WRONG ATTEMPT (the life it predicts is false)

Student: My model NAND oxide is 7 nm thick, with cubic defect sites of edge d = 0.9 nm. A bridging column needs m = 8 sites, the smallest whole number whose stack reaches the full thickness. The cell measures 18 nm × 18 nm, so it has M = 400 columns. After n cycles each site is defective with probability p = B n^a, independently of the others, and I assume a = 0.5. The cell fails once every site in at least one column is defective.

A test capacitor has the same m, B and a, but 1000 times the area. Its characteristic life, at which the failure probability is 1 − 1/e, is set at 10000 cycles for this exercise. The cell has 1000 times fewer columns, so

n_cell = n_test (A_test / A_cell) = 1.00 × 10⁷ cycles.

THE SYMPTOM

Lecturer: Put that life back into p. A column is fully defective with probability p^m, so at the capacitor's characteristic life

(1 − p^m)^M_test = 1/e, which gives p = 0.199.

Since p grows as n^a, your cell life requires p = 6.31. That is a probability above 1.

Student: Perhaps some small-p^m approximation broke down.

Lecturer: I used none. The life itself is wrong.

THE FAULTY LINE

Lecturer: It is n_cell = n_test (A_test / A_cell).

Student: But 1000 times fewer columns means 1000 times fewer broken columns!

Lecturer: On average, at equal cycles, yes. The expected number of broken columns is M p^m, which is proportional to area. Life asks a different question: at what n does that number regain a given value? It grows as n^(a m), not as n.

THE MENDED DERIVATION

Student: Then show me from the start.

Lecturer: The cell survives if every column does:

1 − F = (1 − p^m)^M.

For small p^m, ln(1 − p^m) ≈ −p^m. With p = B n^a,

F = 1 − exp(−M B^m n^(a m)).

Take logarithms twice:

ln[−ln(1 − F)] = ln(M B^m) + a m ln n.

Against ln n this is a straight line whose gradient is the Weibull slope, β = a m = 4.0.

Student: And where does area enter?

Lecturer: Through M = A/d². It shifts the line and leaves its slope alone. At fixed F, the product A n^(a m) is fixed, so

n ∝ A^(−1/(a m)).

Your linear rule would need a m = 1. Here instead

n_cell = n_test (A_test / A_cell)^(1/(a m)) = 5.62 × 10⁴ cycles.

Area shifts the Weibull line and leaves its slope alone: here ln[−ln(1 − F)] is plotted against n, on a logarithmic axis, for the capacitor and the cell, with the same B, m = 8 and a = 0.5. The two lines run parallel, and they reach F = 1 − 1/e at 10000 cycles for the capacitor and 5.62 × 10⁴ cycles for the cell.

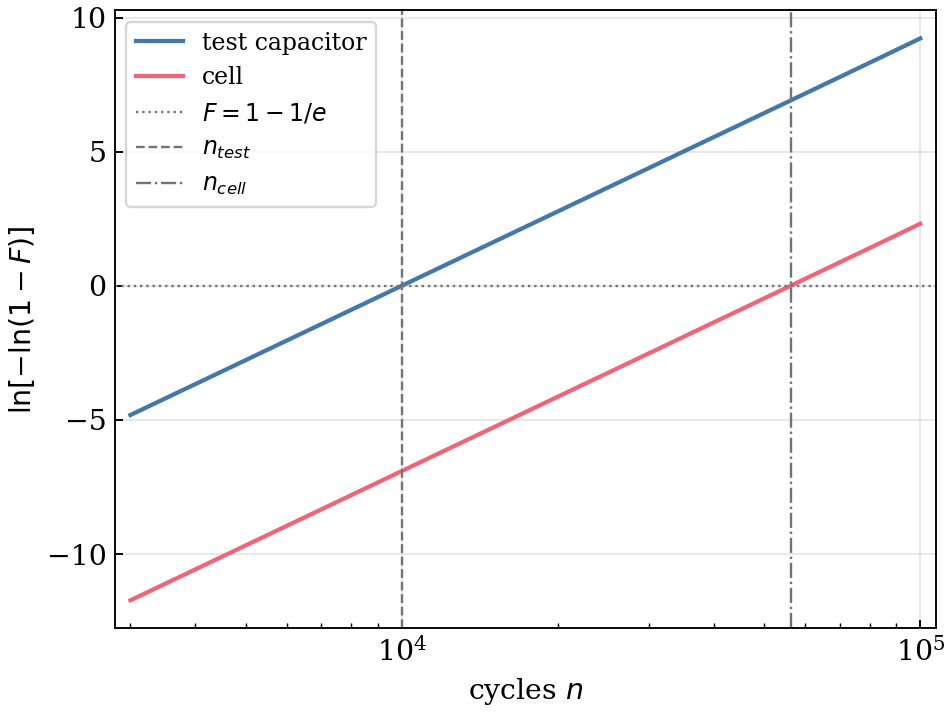

Student: Does this one pass your test?

Lecturer: It gives p = 0.473, below 1, and p^m = 0.00250, small as the derivation requires.

THE SIZE OF THE ERROR

Student: So how far off was I?

Lecturer: Divide the two lives:

n_wrong / n_cell = (A_test / A_cell)^(1 − 1/(a m)) = 178.

You overstated the model cell's life by that factor. The capacitor's 1000-fold larger area buys the cell a life longer by a factor of 5.62, not 1000.